# Asymptotic spare demand for random and clustered faults

The number of spare lines that a memory die needs depends on the mean number $L$ of faulty lines and on how those faults are shared among the dies. For a fixed target yield $Y$ and large $L$, the smallest sufficient number of spares $R_Y$ obeys

$$
R_Y=L+z_Y\sqrt{L}+O(1)\quad\text{(random faults)},
\qquad
\frac{R_Y}{L}\to q_Y\quad\text{(clustered faults)}.
$$

Here $z_Y$ is the $Y$-quantile of the standard normal law, and $q_Y$ is the $Y$-quantile of the unit-mean gamma law that describes the variation of the fault rate from die to die. In the first case the spares needed beyond the mean become a vanishing fraction of the mean. In the second case that fraction tends to $q_Y-1$, which is positive for every target above a threshold derived below. The derivation also gives the constant term of each law, and with it a formula for the integer spare count.

## 1. Premises and notation

The results hold under four premises.

**P1. Repair rule.** A die contains $K$ faulty lines and $R$ spare lines. Every faulty line is detected and consumes one spare, and any spare can replace any line. The spares and the repair circuit are free of faults, and no other loss mechanism is counted. A die is therefore good when $K\le R$ and bad otherwise.

**P2. Faults on one die.** Each die carries a severity factor $G>0$ whose mean over all dies is 1. On a die with $G=g$, the fault count follows the Poisson law with mean $\mu=Lg$:

$$
P(K=k\mid G=g)=e^{-\mu}\frac{\mu^k}{k!},\qquad k=0,1,2,\dots \tag{1}
$$

The conditional mean and the conditional variance both equal $\mu$. By the Poisson limit theorem, (1) is the law for $N$ lines that fail independently with probability $\mu/N$, in the limit $N\to\infty$ at fixed $\mu$. The model takes this limit first, so it places no upper bound on $K$. Averaging over the dies gives $E[K]=L\,E[G]=L$.

**P3. Variation between dies.** For *random* faults, $G=1$ on every die. For *clustered* faults, $G$ follows the gamma law with shape $a>0$ and density

$$
h(x)=\frac{a^a}{\Gamma(a)}\,x^{a-1}e^{-ax},\qquad x>0. \tag{2}
$$

The gamma integral gives $E[G^j]=\Gamma(a+j)/[a^j\,\Gamma(a)]$. Hence $E[G]=1$ and $E[G^2]=1+1/a$, so the variance of $G$ is $1/a$. Clustering here means that faults concentrate on the dies with large $G$. Their positions within a die do not enter, because under P1 any spare serves any line.

**P4. The limit.** The target $Y$, with $0<Y<1$, and the shape $a$ stay fixed while $L\to\infty$. A term $O(f)$ is bounded in magnitude by a constant times $f$ for all sufficiently large $L$. The constant may depend on $Y$ and $a$ but not on $L$.

For real $r$, write $F(r)=P(K\le r)$. By P1, the yield with $R$ spares is $F(R)$. The **spare demand** and the **relative safety margin** are defined as

$$
R_Y=\min\{R\in\{0,1,2,\dots\}:F(R)\ge Y\},
\qquad
m_Y=\frac{R_Y-L}{L}. \tag{3}
$$

The standard normal distribution function is $\Phi$ and its density is $\varphi$. The distribution function belonging to (2) is $H$, with $H(x)=0$ for $x\le0$. Both $\Phi$, on the real axis, and $H$, on the positive axis, are continuous and strictly increasing. The equations

$$
\Phi(z_Y)=Y,\qquad H(q_Y)=Y \tag{4}
$$

therefore have one solution each. These are one-sided quantiles, abbreviated to $z$ and $q$ within the calculations. The symbol $\lceil r\rceil$ denotes the smallest integer that is not below $r$.

## 2. Two tools

### The yield as a probability for a continuous variable

The yield is a sum over integers whose upper limit grows with $L$. The first tool turns this sum into an integral. Differentiate the Poisson sum with respect to its mean:

$$
\frac{d}{d\mu}\sum_{k=0}^{R}e^{-\mu}\frac{\mu^k}{k!}
=\sum_{k=1}^{R}e^{-\mu}\frac{\mu^{k-1}}{(k-1)!}-\sum_{k=0}^{R}e^{-\mu}\frac{\mu^k}{k!}
=-e^{-\mu}\frac{\mu^R}{R!}.
$$

The terms cancel in pairs, and the last term of the second sum remains. The Poisson sum tends to zero as $\mu\to\infty$, so integration from $\mu$ to infinity gives

$$
\sum_{k=0}^{R}e^{-\mu}\frac{\mu^k}{k!}=\int_\mu^\infty\frac{t^Re^{-t}}{R!}\,dt. \tag{5}
$$

Let $T_n$ be the sum of $n$ independent exponential variables of mean 1. Its density is $t^{n-1}e^{-t}/(n-1)!$, so the right side of (5) is the probability that $T_{R+1}$ exceeds $\mu$. Take $T_{R+1}$ independent of $G$, put $\mu=LG$ and average over the dies:

$$
F(R)=P(T_{R+1}>LG). \tag{6}
$$

This identity holds for both fault models, for every $L>0$ and for every integer $R\ge0$.

The moments of $T_n$ follow from its moment generating function, which is the product of $n$ factors $1/(1-s)$:

$$
E[e^{sT_n}]=(1-s)^{-n},\qquad s<1. \tag{7}
$$

Its logarithm is $n\sum_{j\ge1}s^j/j$, so the $j$-th cumulant is $n\,(j-1)!$. The mean is $n$. The second and third central moments equal the corresponding cumulants, and the fourth equals the fourth cumulant plus three times the squared variance:

$$
E[(T_n-n)^2]=n,\qquad E[(T_n-n)^3]=2n,\qquad E[(T_n-n)^4]=3n^2+6n. \tag{8}
$$

### From the yield curve to the spare count

The second tool converts statements about $F$ into statements about $R_Y$. It consists of two rules.

**Rule A (bracketing).** If $F(r)\ge Y$, then $R_Y\le r$. If $F(r)<Y$, then $R_Y>r$.

For the first statement, $K$ is an integer, so the integer part of $r$ gives the same yield as $r$ and meets the target. For the second, $F$ is nondecreasing, so no integer up to $r$ meets the target.

**Rule B (rounding).** Suppose that $r_*$, $\kappa>0$ and $\eta>0$ depend on $L$, with $r_*\to\infty$ and $\eta\to0$. Suppose also that the integers $R$ within a distance 2 of $r_*$ satisfy

$$
F(R)=Y+\kappa\,[\,R-r_*+O(\eta)\,]. \tag{9}
$$

Then

$$
R_Y=\lceil r_*+O(\eta)\rceil. \tag{10}
$$

To prove this, let $M\eta$ bound the error term in (9), and take $L$ large enough that $M\eta<1$. The integer $\lceil r_*+M\eta\rceil$ lies within 2 of $r_*$ and makes the bracket in (9) nonnegative, so it meets the target. The integer $\lceil r_*-M\eta\rceil-1$ also lies within 2 of $r_*$ and makes the bracket negative, so it misses the target. Rule A then gives

$$
\lceil r_*-M\eta\rceil\le R_Y\le\lceil r_*+M\eta\rceil,
$$

which is the meaning of (10).

The remaining work is to bring the yield of each fault model into the form (9).

## 3. Random faults

**Step 1: choose the scale.** With $G=1$, the count $K$ has mean $L$ and standard deviation $\sqrt L$. Consider integer spare counts of the form

$$
R=L+z\sqrt L+b,
$$

where the offset $b$ stays bounded as $L$ grows. Put $n=R+1$ and $d=b+1$, so that $n=L+z\sqrt L+d$. By (6), the yield is $P(T_n>L)$.

**Step 2: expand the distribution of $T_n$.** The Edgeworth theorem applies to a sum of $n$ independent, identically distributed variables that have a density and a finite fourth moment. It states that the distribution function of the standardized sum is

$$
\Phi(w)-\frac{\gamma_1}{6\sqrt n}\,(w^2-1)\,\varphi(w)+O(1/n),
$$

uniformly in $w$, where $\gamma_1$ is the skewness of one term. The exponential variable meets these conditions. By (8) with $n=1$, its variance is 1 and its third central moment is 2, so $\gamma_1=2$. Take the complement and use $1-\Phi(w)=\Phi(-w)$:

$$
F(R)=\Phi(-w)+\frac{(w^2-1)\,\varphi(w)}{3\sqrt n}+O(1/n),
\qquad w=\frac{L-n}{\sqrt n}. \tag{11}
$$

**Step 3: expand the argument.** Insert $n$ and divide the numerator and the denominator by $\sqrt L$. The binomial series $(1+u)^{-1/2}=1-u/2+O(u^2)$ gives

$$
-w=\frac{z+d/\sqrt L}{\sqrt{1+z/\sqrt L+d/L}}
=z+\frac{d-z^2/2}{\sqrt L}+O(1/L).
$$

**Step 4: collect the terms of order $L^{-1/2}$.** Taylor's theorem and $\Phi(z)=Y$ turn the first term of (11) into

$$
\Phi(-w)=Y+\frac{\varphi(z)}{\sqrt L}\left(d-\frac{z^2}{2}\right)+O(1/L).
$$

The second term of (11) already carries a factor of order $L^{-1/2}$. Replacing $w$ by $-z$ and $n$ by $L$ in it therefore changes it by $O(1/L)$. Since $\varphi$ is even, the sum of the two terms is

$$
F(R)=Y+\frac{\varphi(z)}{\sqrt L}\left(d-\frac{z^2}{2}+\frac{z^2-1}{3}\right)+O(1/L).
$$

With $d=b+1$, the parenthesis equals $b-(z^2-4)/6$. Thus

$$
F(R)=Y+\frac{\varphi(z)}{\sqrt L}\left[b-\frac{z^2-4}{6}+O(L^{-1/2})\right]. \tag{12}
$$

**Step 5: solve for the spare count.** Equation (12) has the form (9), with $\kappa=\varphi(z)/\sqrt L$, $\eta=L^{-1/2}$ and $r_*=L+z\sqrt L+(z^2-4)/6$. Rule B gives

$$
\boxed{R_Y=\left\lceil L+z_Y\sqrt L+\frac{z_Y^2-4}{6}+O(L^{-1/2})\right\rceil} \tag{13}
$$

The constant term does not depend on $L$, and rounding up adds less than one spare. It follows that

$$
R_Y=L+z_Y\sqrt L+O(1),
\qquad
m_Y=\frac{z_Y}{\sqrt L}+O(1/L)\to0. \tag{14}
$$

For a target above $1/2$, the quantile $z_Y$ is positive. The number of spares beyond the mean then grows without bound, while their ratio to the mean tends to zero.

## 4. Clustered faults

### Distribution and variance components

Average (1) over the density (2). The integral is again a gamma integral:

$$
P(K=k)=\frac{L^k a^a}{k!\,\Gamma(a)}\int_0^\infty g^{k+a-1}e^{-(L+a)g}\,dg
=\frac{L^k a^a\,\Gamma(k+a)}{k!\,\Gamma(a)\,(L+a)^{k+a}}.
$$

Grouping the powers gives the negative binomial law

$$
P(K=k)=\frac{\Gamma(k+a)}{k!\,\Gamma(a)}\,(1-\rho)^a\rho^k,
\qquad \rho=\frac{L}{L+a}. \tag{15}
$$

The law of total variance splits the variance of $K$ into the mean of the conditional variance and the variance of the conditional mean. Both conditional quantities equal $LG$, so

$$
\operatorname{Var}K=E[LG]+\operatorname{Var}(LG)=L+\frac{L^2}{a}. \tag{16}
$$

The first component is the counting noise on a die of given severity. The second comes from the differences between dies, and its share of the total is $L/(L+a)$. Dividing by $L^2$ gives

$$
\operatorname{Var}(K/L)=\frac1L+\frac1a.
$$

As $L$ grows, the counting noise drops out of the scaled count, and the die-to-die component stays. The next subsection shows that the whole distribution of $K/L$ approaches that of $G$.

### The limit of the spare ratio

**Step 1: compare the scaled count with the severity.** Given $G$, the ratio $K/L$ has mean $G$ and variance $LG/L^2=G/L$. Averaging over the dies gives

$$
E\left[\left(\frac KL-G\right)^2\right]=\frac{E[G]}{L}=\frac1L.
$$

Chebyshev's inequality then gives, for every $\varepsilon>0$,

$$
P\left(\left|\frac KL-G\right|>\varepsilon\right)\le\frac{1}{L\varepsilon^2}. \tag{17}
$$

**Step 2: enclose the yield.** Fix $x>0$ and allow $Lx$ spares. On a die with $K/L\le x$, either $G\le x+\varepsilon$ or the deviation in (17) exceeds $\varepsilon$. This gives an upper bound on $F(Lx)$. On a die with $G\le x-\varepsilon$, either $K/L\le x$ or that deviation exceeds $\varepsilon$. This gives a lower bound. Together they read

$$
H(x-\varepsilon)-\frac{1}{L\varepsilon^2}\le F(Lx)\le H(x+\varepsilon)+\frac{1}{L\varepsilon^2}.
$$

Let $L\to\infty$ at fixed $\varepsilon$, and then let $\varepsilon\to0$. Because $H$ is continuous, the two bounds meet:

$$
\lim_{L\to\infty}F(Lx)=H(x). \tag{18}
$$

The limiting yield with $x$ spares per mean fault is thus the fraction of dies whose severity does not exceed $x$.

**Step 3: invert the limit.** Choose any $\delta$ with $0<\delta<q$. Since $H$ is strictly increasing,

$$
H(q-\delta)<Y<H(q+\delta).
$$

By (18), for all sufficiently large $L$ the yield $F(L(q-\delta))$ lies below $Y$ and the yield $F(L(q+\delta))$ lies above it. Rule A gives $q-\delta<R_Y/L\le q+\delta$. As $\delta$ can be taken arbitrarily small,

$$
\boxed{\frac{R_Y}{L}\to q_Y,\qquad m_Y\to q_Y-1} \tag{19}
$$

### The constant term

The limit (19) fixes the part of $R_Y$ that is proportional to $L$. To find the rest, consider integer spare counts $R=Lq+b$ with bounded $b$, and put $n=R+1$.

**Step 1: write the yield as an average of $H$.** In (6), hold $T_n$ fixed and average over $G$ first. The probability that $G<T_n/L$ is $H(T_n/L)$, so

$$
F(R)=E[H(U)],\qquad U=\frac{T_n}{L}. \tag{20}
$$

The mean of $U$ is

$$
x=\frac nL=q+\frac{b+1}{L}.
$$

By (8), the second, third and fourth central moments of $U$ are $x/L$, $2x/L^2$ and $3x^2/L^2+6x/L^3$.

**Step 2: bound the Taylor remainder.** For large $L$, the mean $x$ lies between $q/2$ and $2q$. Expand $H(u)$ about $x$ through the cubic term. The remainder is at most a constant times $(u-x)^4$ for all $u\ge0$, as two cases show.

- If $|u-x|\le x/2$, then $u$ lies between $q/4$ and $3q$. The fourth derivative of $H$ is bounded on that interval, and Taylor's theorem gives the bound.
- If $|u-x|>x/2$, then $|u-x|>q/4$. Each power $|u-x|^j$ with $j=0,1,2,3$ is then at most $(4/q)^{4-j}(u-x)^4$. Since $H$ lies between 0 and 1 and the Taylor coefficients are bounded, a bound of the same form follows.

**Step 3: average the expansion.** The linear term averages to zero. The cubic term and the remainder contribute $O(L^{-2})$, by the moments in Step 1. With $H''=h'$, the result is

$$
F(R)=H(x)+\frac{x\,h'(x)}{2L}+O(L^{-2}). \tag{21}
$$

**Step 4: evaluate at the quantile.** The logarithmic derivative of (2) is $(a-1)/x-a$, so

$$
x\,h'(x)=(a-1-ax)\,h(x).
$$

Replacing $x$ by $q$ in the second term of (21) changes that term by $O(L^{-2})$. The first term is $H(x)=Y+h(q)(b+1)/L+O(L^{-2})$. The coefficient of $h(q)/L$ in the sum is therefore $b+1+(a-1-aq)/2$, which can be rearranged to give

$$
F(R)=Y+\frac{h(q)}{L}\left[b-\frac{a(q-1)-1}{2}+O(1/L)\right]. \tag{22}
$$

**Step 5: solve for the spare count.** Equation (22) has the form (9), with $\kappa=h(q)/L$ and $\eta=1/L$. Rule B gives

$$
\boxed{R_Y=\left\lceil Lq_Y+\frac{a(q_Y-1)-1}{2}+O(1/L)\right\rceil} \tag{23}
$$

In particular, $R_Y=Lq_Y+O(1)$, with no term proportional to $\sqrt L$. The fluctuation of $U$ has a size of order $L^{-1/2}$, but it averages to zero in the linear term of the expansion. It enters (21) through its variance, which shifts the demand by a bounded number of spares.

## 5. Consequences for spare planning

**The sign of the limiting margin.** Since $H$ is strictly increasing and $H(q_Y)=Y$, the inequality $q_Y>1$ is equivalent to

$$
Y>H(1). \tag{24}
$$

For every such target the relative safety margin tends to a positive constant. At $Y=H(1)$ the limit is zero, and for lower targets it is negative. The threshold $H(1)$ is the fraction of dies whose severity does not exceed the mean.

**A random-fault budget applied to clustered faults.** Suppose that $R$ is chosen from (13) while the faults are clustered. Then $R/L\to1$. For any $\delta$ between 0 and 1 and large $L$, the yield lies between $F(L(1-\delta))$ and $F(L(1+\delta))$. Equation (18) and the continuity of $H$ give

$$
F(R)\to H(1). \tag{25}
$$

This limit does not depend on the target that was used in (13). A surplus proportional to $\sqrt L$ therefore fails, at large $L$, to hold any target that satisfies (24).

**The yield gained by the last spare.** Subtract the yields at $R_Y$ and $R_Y-1$. For random faults, (12) gives a gain of $\varphi(z_Y)/\sqrt L+O(1/L)$. For clustered faults, (22) gives $h(q_Y)/L+O(L^{-2})$. The ratio of the clustered gain to the random gain thus falls in proportion to $L^{-1/2}$.

**Sharing spares among blocks.** Let $J$ blocks, each with mean fault number $L$ and shape $a$, share one pool of spares. Assume that their counts are independent once the severities are given. The total count is then conditionally Poisson, with mean $JL$ times the average severity.

If all blocks have the same severity $G$, the pool has mean $JL$ and shape $a$, and its limiting margin is unchanged. If their severities are independent, the shape changes. The moment generating function of (2) is $(1-s/a)^{-a}$ for $s<a$, so that of the average of $J$ independent severities is

$$
\left(1-\frac{s}{Ja}\right)^{-Ja}.
$$

This belongs to the unit-mean gamma law of shape $Ja$. The limiting margin of the pool is then found from (19) with that shape.

**Reducing the variation between dies.** The standardized severity $\sqrt a\,(G-1)$ has the cumulant generating function

$$
-a\ln\left(1-\frac{s}{\sqrt a}\right)-s\sqrt a,
$$

which tends to $s^2/2$ as $a\to\infty$. By the continuity theorem for moment generating functions, its distribution tends to the standard normal law. The inversion argument that led from (18) to (19) then shows that its quantiles converge as well:

$$
\sqrt a\,(q_Y-1)\to z_Y\qquad(a\to\infty). \tag{26}
$$

This limit is taken after $L\to\infty$. To leading order in large $a$, the limiting margin is $z_Y$ times the standard deviation $1/\sqrt a$ of the severity. For targets above $1/2$, process control that reduces this standard deviation reduces the leading term of the margin in the same proportion.

## 6. Numerical illustration: a resistive memory

Consider a model resistive memory that obeys P1 to P3, with a mean of $L$ = 400 faulty lines per die and a target yield of $Y$ = 0.99. Compare random faults with clustered faults of assumed shape $a$ = 2. The numbers below are results of this model.

**Closed forms for $a=2$.** The density (2) becomes $h(x)=4xe^{-2x}$, and integration by parts gives

$$
H(x)=1-(1+2x)\,e^{-2x}. \tag{27}
$$

The yield at finite $L$ follows from (20). Equation (7) and its derivative give $E[e^{-sT_n}]=(1+s)^{-n}$ and $E[T_ne^{-sT_n}]=n(1+s)^{-n-1}$. Put $s=2/L$, so that $1/(1+s)=\rho$ and $s/(1+s)=1-\rho$. With $n=R+1$,

$$
F(R)=1-\rho^{R+1}\left[1+(R+1)(1-\rho)\right],
\qquad \rho=\frac{L}{L+2}. \tag{28}
$$

**Quantiles.** Solving (4), with $H$ from (27), gives $z_Y$ = 2.326 and $q_Y$ = 3.319. The threshold in (24) is $H(1)=1-3e^{-2}$ = 0.594. The target exceeds it, so the limiting margin for clustered faults is positive.

**Spare counts.** The table evaluates (13) and (23) without their remainder terms and rounds up to a candidate count $R$. It then checks each candidate against the definition (3). The yields come from (5) for random faults and from (28) for clustered faults.

| Quantity | Random faults | Clustered faults |
|---|---|---|
| Standard deviation of $K$ | 20.0 | 283.5 |
| Leading part, $L+z_Y\sqrt L$ or $Lq_Y$ | 446.53 | 1327.67 |
| Constant term | 0.24 | 1.82 |
| Candidate count $R$ | 447 | 1330 |
| Yield with $R-1$ spares | 0.98899 | 0.98998 |
| Yield with $R$ spares | 0.99032 | 0.99002 |
| Relative margin $(R-L)/L$ | 0.1175 | 2.3250 |
| Asymptotic margin, $z_Y/\sqrt L$ or $q_Y-1$ | 0.1163 | 2.3192 |

In both columns the candidate meets the target and one spare fewer misses it. Each candidate is therefore the spare demand $R_Y$.

How does the relative safety margin change as the mean number of faulty lines grows? The figure shows $(R-L)/L$ against $L$ on logarithmic axes for the candidate counts from (13) and (23), with $Y$ = 0.99 and, for clustered faults, $a$ = 2 held fixed. The margin for random faults falls toward zero along $z_Y/\sqrt L$, whereas the margin for clustered faults levels off at $q_Y-1$ = 2.32 and is already close to this limit at the tabulated $L$ = 400.

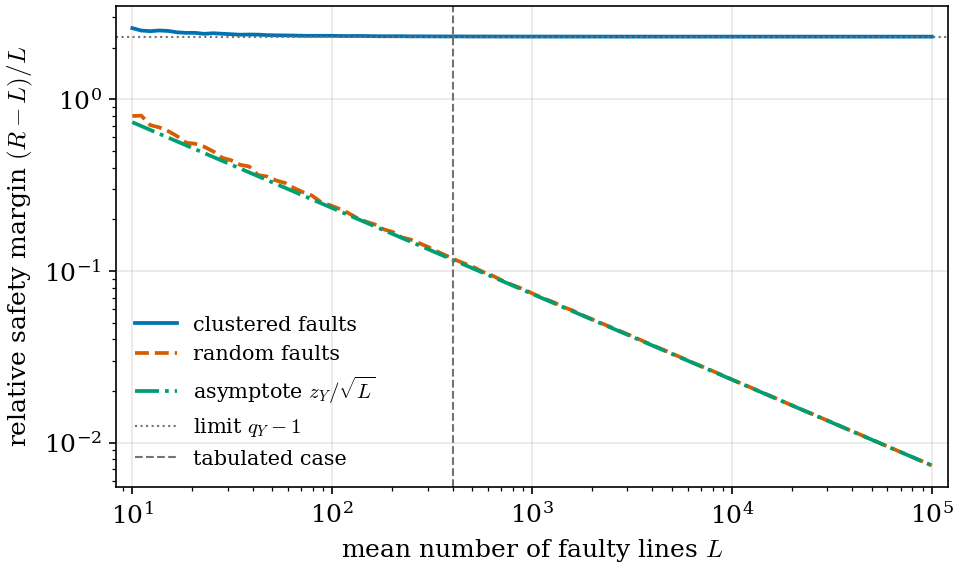

**Comparison.** By (16), the differences between dies account for 99.5 percent of the variance in the clustered model. A design with the 447 spares that suffice for random faults has, by (28), a yield of 0.654 when the faults are clustered. By (25), the yield of designs sized in this way tends to 0.594 as $L$ grows. Holding the target of 0.99 under clustering takes 1330 spares, which is 2.98 times the random-fault demand at the same mean of 400 faulty lines.